# What sets the decay length in a symmetric double-gate germanium transistor?

**Question.** My transistor has a germanium body 8 nm thick, with 3 nm of Al₂O₃ and a metal gate on each side. The channel is 30 nm long. I estimate how far the drain's influence reaches from

$$\lambda_0^2=\frac{\varepsilon_s t_s t_o}{2\varepsilon_o},$$

with $s$ for the semiconductor body and $o$ for one oxide layer. I was told that this becomes right once both layers are thin enough. Is that so? And how much does the potential in the middle of the channel rise when I raise the drain by 0.5 V?

---

**Answer.** No: thinning both layers by the same factor leaves the relative error of $\lambda_0$ unchanged. The decay length is $\lambda=1/k_1$, where $k_1$ is the smallest positive root of

$$\tan\frac{k t_s}{2}\,\tan(k t_o)=\frac{\varepsilon_o}{\varepsilon_s}.$$

For your device this gives 4.97 nm, against 4.09 nm from your formula. The five problems below derive the condition, find its slowest mode, locate the limit in which $\lambda_0$ holds, and compute the rise you ask about.

**Conventions and premises.** Let $x$ run across the layers, with $x=0$ at the centre of the body, and let $y$ be the distance from the drain end towards the source. The gates lie at $x=\pm d$, with $d=t_s/2+t_o$. The structure is uniform in the third direction. The $\varepsilon$'s are relative permittivities, constant and isotropic within each layer.

Let $\phi(x,y)$ be the *change* in potential when the drain voltage is raised while the gate and source voltages stay fixed. All charge densities, including those at the interfaces, are taken as unaffected by this change. Then $\phi$ obeys Laplace's equation in each layer and vanishes at the gates. Both $\phi$ and $\varepsilon\,\partial\phi/\partial x$ are continuous at the interfaces.

## Problem 1: the condition on k

*Find the modes $\phi=X(x)e^{-ky}$ that are even in $x$.*

**Solution.** In each layer Laplace's equation gives $X''=-k^2X$. With the piecewise constant $\varepsilon(x)$ this reads

$$(\varepsilon X')'=-k^2\varepsilon X .$$

Multiply by $X$ and integrate between the gates. The boundary terms vanish because $X(\pm d)=0$, and so

$$k^2=\frac{\int\varepsilon X'^2\,dx}{\int\varepsilon X^2\,dx}>0 .$$

Hence $k$ is real, and $k>0$ is the choice that decays away from the drain.

An even solution in the body is a multiple of $\cos kx$. If that multiple were zero, $X$ and $\varepsilon X'$ would both vanish at the interface, and $X$ would be zero in the oxide too. The multiple can therefore be set to 1. In the oxide at $x>0$ the solution must vanish at the gate:

$$X=\cos kx\quad(0\le x\le t_s/2),\qquad X=B\sin k(d-x)\quad(t_s/2\le x\le d).$$

Write $\theta=kt_s/2$ and $\eta=kt_o$. The two interface conditions are

$$\cos\theta=B\sin\eta,\qquad \varepsilon_s\sin\theta=\varepsilon_o B\cos\eta .$$

Eliminating $B$ gives

$$\varepsilon_s\sin\theta\sin\eta=\varepsilon_o\cos\theta\cos\eta. \tag{1}$$

Where neither cosine vanishes, division yields

$$\tan\theta\,\tan\eta=r,\qquad r\equiv\frac{\varepsilon_o}{\varepsilon_s}. \tag{2}$$

## Problem 2: the slowest mode

*Show that (2) has one root with both angles below $\pi/2$, and that every other mode, even or odd, decays faster.*

**Solution.** Let $k_*$ be the value of $k$ at which the larger of $\theta$ and $\eta$ reaches $\pi/2$:

$$k_*=\min\left(\frac{\pi}{t_s},\frac{\pi}{2t_o}\right).$$

For $0<k<k_*$ both tangents are positive and increase with $k$. Their product rises continuously from 0 without bound, so it equals $r$ exactly once. This root is $k_1$. Any other even mode has $k\ge k_*>k_1$.

An odd mode has $X=\sin kx$ in the body and $X=B\sin k(d-x)$ in the oxide at $x>0$. The interface conditions are now $\sin\theta=B\sin\eta$ and $\varepsilon_s\cos\theta=-\varepsilon_oB\cos\eta$, which combine to

$$\varepsilon_s\cos\theta\sin\eta+\varepsilon_o\sin\theta\cos\eta=0. \tag{3}$$

For $0<k<k_*$ both terms on the left are positive, so no odd mode lies there. The slowest mode of all is therefore the even one at $k_1$, and $\lambda=1/k_1$.

The inequality $k_1<k_*$ also gives a lower bound:

$$\lambda>\max\left(\frac{t_s}{\pi},\frac{2t_o}{\pi}\right). \tag{4}$$

## Problem 3: when does λ₀ hold?

*Find the limit in which $\lambda\to\lambda_0$, and the first correction to it.*

**Solution.** First scale both thicknesses by a common factor $s$. Equation (2) contains only the products $kt_s$ and $kt_o$, so $k_1$ scales as $1/s$ and $\lambda$ as $s$. But $\lambda_0$ also scales as $s$. The ratio $\lambda/\lambda_0$ depends on $t_o/t_s$ and $r$ alone, and common thinning does not change it.

What is needed is that both angles be small. Let $r\to0$ at fixed thicknesses. Since the product of tangents rises from zero at $k=0$, its root $k_1$ then tends to zero. With $a=t_s/2$ and $b=t_o$, the series $\tan z=z+z^3/3+\dots$ gives

$$r=k_1^2ab\left[1+\frac{k_1^2(a^2+b^2)}{3}+O(k_1^4)\right].$$

Divide by $rk_1^2$ and use $\lambda_0^2=ab/r$:

$$\lambda^2=\lambda_0^2\left[1+\frac{k_1^2(a^2+b^2)}{3}+O(k_1^4)\right].$$

To leading order $\lambda_0^2k_1^2=1$, hence

$$\lambda^2=\lambda_0^2+\frac{t_s^2}{12}+\frac{t_o^2}{3}+O(r). \tag{5}$$

The leading term is your formula. In this limit $\theta^2\to rt_s/(2t_o)$ and $\eta^2\to 2rt_o/t_s$. The condition for using $\lambda_0$ is thus that both of these numbers be small compared with 1.

Two special cases check equation (2) outside this limit:

- **Equal permittivities.** For $r=1$, equation (1) becomes $\cos(\theta+\eta)=0$. The smallest root has $\theta+\eta=\pi/2$, so $\lambda=(t_s+2t_o)/\pi$. This is the gate-to-gate distance divided by $\pi$, as for one uniform dielectric between two plates.
- **Vanishing oxide thickness.** Let $t_o\to0$ at fixed $t_s$ and $r$. Since $k_1<\pi/t_s$, $\eta\to0$, and (2) then forces $\tan\theta\to\infty$. So $\lambda\to t_s/\pi$, while $\lambda_0\to0$.

## Problem 4: how strongly does the drain excite the mode?

*The drain voltage rises by $\Delta V$. Find the change in potential on the axis $x=0$, halfway along a channel of length $L$.*

**Solution.** The ends of the channel need boundary values. Assume that the source end keeps $\phi=0$. At the drain end, assume $\phi=\Delta V f(x)$, where $f=1$ across the body and $f$ falls linearly to zero across each oxide:

$$f=\frac{d-|x|}{t_o}\qquad(t_s/2\le|x|\le d).$$

This $f$ is even, so only even modes enter. For two of them, $X_m$ and $X_n$, the equation of Problem 1 gives

$$(k_m^2-k_n^2)\int_0^d\varepsilon X_mX_n\,dx=\Big[\varepsilon(X_mX_n'-X_nX_m')\Big]_0^d=0 .$$

The bracket vanishes at $d$ because $X=0$ there, and at 0 because $X'=0$ there. Modes with different $k$ are therefore orthogonal with weight $\varepsilon$. By the Sturm–Liouville theorem for a regular problem with positive, piecewise constant $\varepsilon$, they form a complete set. So $f=\sum_n c_nX_n$ with

$$c_n=\frac{P_n}{N_n},\qquad P_n=\int_0^d\varepsilon fX_n\,dx,\qquad N_n=\int_0^d\varepsilon X_n^2\,dx .$$

Drop the index $n$ for the integrals and take $\sin\eta\ne0$, so that $B=\cos\theta/\sin\eta$. With $u=d-x$ in the oxide,

$$P=\frac{\varepsilon_s\sin\theta}{k}+\frac{\varepsilon_oB}{t_o}\int_0^{t_o}u\sin ku\,du
=\frac{\varepsilon_s\sin\theta}{k}+\frac{\varepsilon_oB}{t_o}\,\frac{\sin\eta-\eta\cos\eta}{k^2}.$$

The term with $\eta\cos\eta$ equals $-\varepsilon_oB\cos\eta/k$. By the second interface condition it cancels the body term. What remains is

$$P=\frac{\varepsilon_o\cos\theta}{k^2t_o}.$$

For the norm,

$$N=\varepsilon_s\left(\frac{t_s}{4}+\frac{\sin2\theta}{4k}\right)+\varepsilon_oB^2\left(\frac{t_o}{2}-\frac{\sin2\eta}{4k}\right).$$

The two sine terms are $\varepsilon_s\sin\theta\cos\theta/(2k)$ and $-\varepsilon_oB^2\sin\eta\cos\eta/(2k)$. Using $B\sin\eta=\cos\theta$ and the second interface condition, they cancel as well. Hence

$$c_n=\frac{\varepsilon_o\cos\theta_n/(k_n^2t_o)}{\varepsilon_st_s/4+\varepsilon_ot_o\cos^2\theta_n/(2\sin^2\eta_n)}. \tag{6}$$

Along the channel, each mode needs the combination of $e^{k_ny}$ and $e^{-k_ny}$ that equals 1 at the drain end and 0 at the source end:

$$Y_n(y)=\frac{\sinh k_n(L-y)}{\sinh k_nL},\qquad Y_n(L/2)=\frac{1}{2\cosh(k_nL/2)} .$$

Since $X_n(0)=1$, the change at the midpoint is

$$\phi(0,L/2)=\Delta V\sum_n\frac{c_n}{2\cosh(k_nL/2)}. \tag{7}$$

## Problem 5: your germanium device

*Evaluate $\lambda$ and the midpoint rise for the thicknesses, length and drain step in the question.*

**Solution.** For germanium take the compiled static dielectric constant 16.2 (Ioffe Institute, 300 K). For Al₂O₃ take 11.614, compiled for corundum parallel to its $c$ axis (Stokey 2021). The model assumes that these bulk values apply to the thin layers, and that the oxide has this one value in every direction. The results below belong to that model.

The permittivity ratio is $r=$ 0.717. The two numbers from Problem 3 that should be small are

- $rt_s/(2t_o)=$ 0.956,
- $2rt_o/t_s=$ 0.538.

**The roots.** Your thicknesses satisfy $t_s/4<t_o<t_s/2$, so $\eta<\theta<2\eta$. As $k$ grows, $\theta$ reaches $\pi/2$ first, then $\eta$ reaches $\pi/2$, and then $\theta$ reaches $\pi$. This places the roots as follows.

1. The first even root $k_1$ has $0<\theta<\pi/2$, by Problem 2.
2. While $\theta>\pi/2$ and $\eta<\pi/2$, the product of tangents is negative, and there is no even root. Once $\eta>\pi/2$, both tangents are negative and rise towards zero. Their product falls from unbounded values to 0 at $\theta=\pi$, so it equals $r$ once. That is the second even root $k_2$.
3. The first odd root lies where $\theta>\pi/2$ and $\eta<\pi/2$. There (3) reads $\tan\eta=-r\tan\theta$, with the left side rising without bound and the right side falling from unbounded values.

Solving (1) and (3) numerically in these intervals gives:

| Mode | $\theta$ (rad) | Decay length $1/k$ (nm) |
|---|---|---|
| first even | 0.805 | 4.97 |
| first odd | 1.76 | 2.28 |
| second even | 2.77 | 1.45 |

**Comparison with the estimates.** The three values for the slowest mode are:

| Formula | $\lambda$ (nm) |
|---|---|
| root of (2) | 4.97 |
| $\lambda_0$ | 4.09 |
| (5) without the $O(r)$ remainder | 5.01 |

Your formula gives a length that is 17.7 % too short. If you halved both thicknesses, $\lambda$ would become 2.48 nm and $\lambda_0$ would become 2.05 nm, with the same percentage between them. The two added terms in (5) bring the estimate closer to the root.

How does the accuracy of the two estimates depend on the permittivity ratio $r$? The plot shows each estimate divided by the $\lambda$ from (2), with the body held at 8 nm and each oxide at 3 nm. As $r$ decreases, $\lambda_0$ approaches the root, but at your device's ratio it is clearly too short, while (5) without its remainder stays close there and becomes visibly too long only at larger $r$.

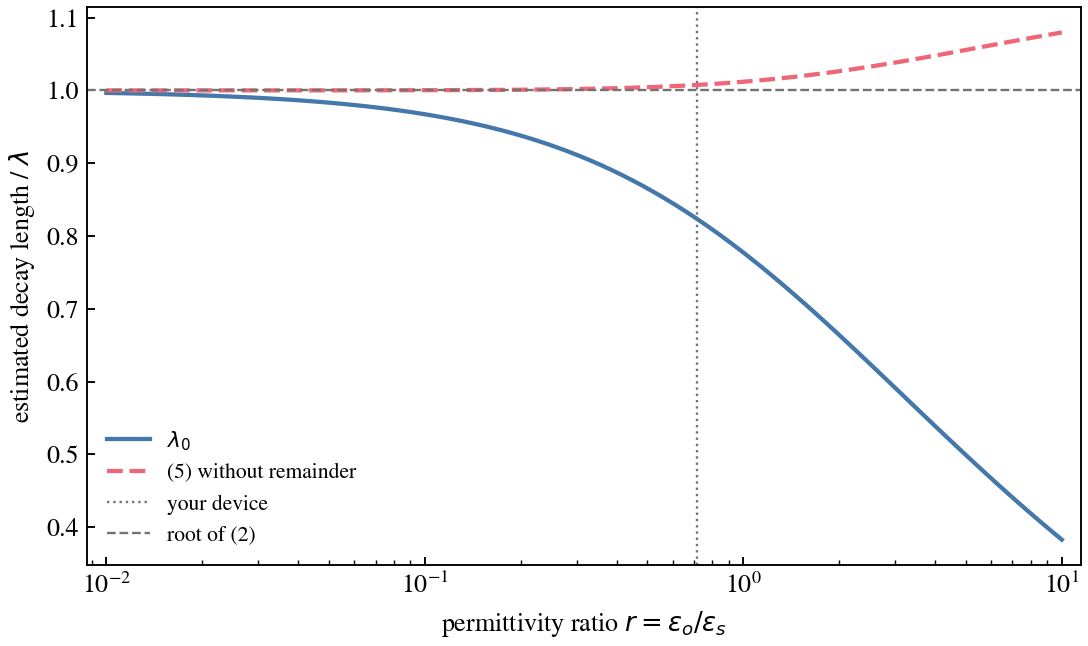

**The midpoint rise.** Equation (6) gives $c_1=$ 1.14. The first term of (7) is then

$$\phi_1=\frac{c_1\Delta V}{2\cosh\big(L/(2\lambda)\big)},$$

which equals **27.7 mV** for your drain step of 0.5 V. The second even mode has $c_2=$ −0.145 and contributes −0.00227 mV, less than a thousandth of the first term in magnitude.

If you keep $c_1$ but put $\lambda_0$ in place of $\lambda$, the first term drops to 14.5 mV. The error in the length enters through the hyperbolic cosine, and the rise is underestimated by a factor of 1.91.

So, for your device, use $\lambda=$ 4.97 nm. In the leading mode, the drain step lowers the potential energy of an electron at the centre of the channel by 27.7 meV.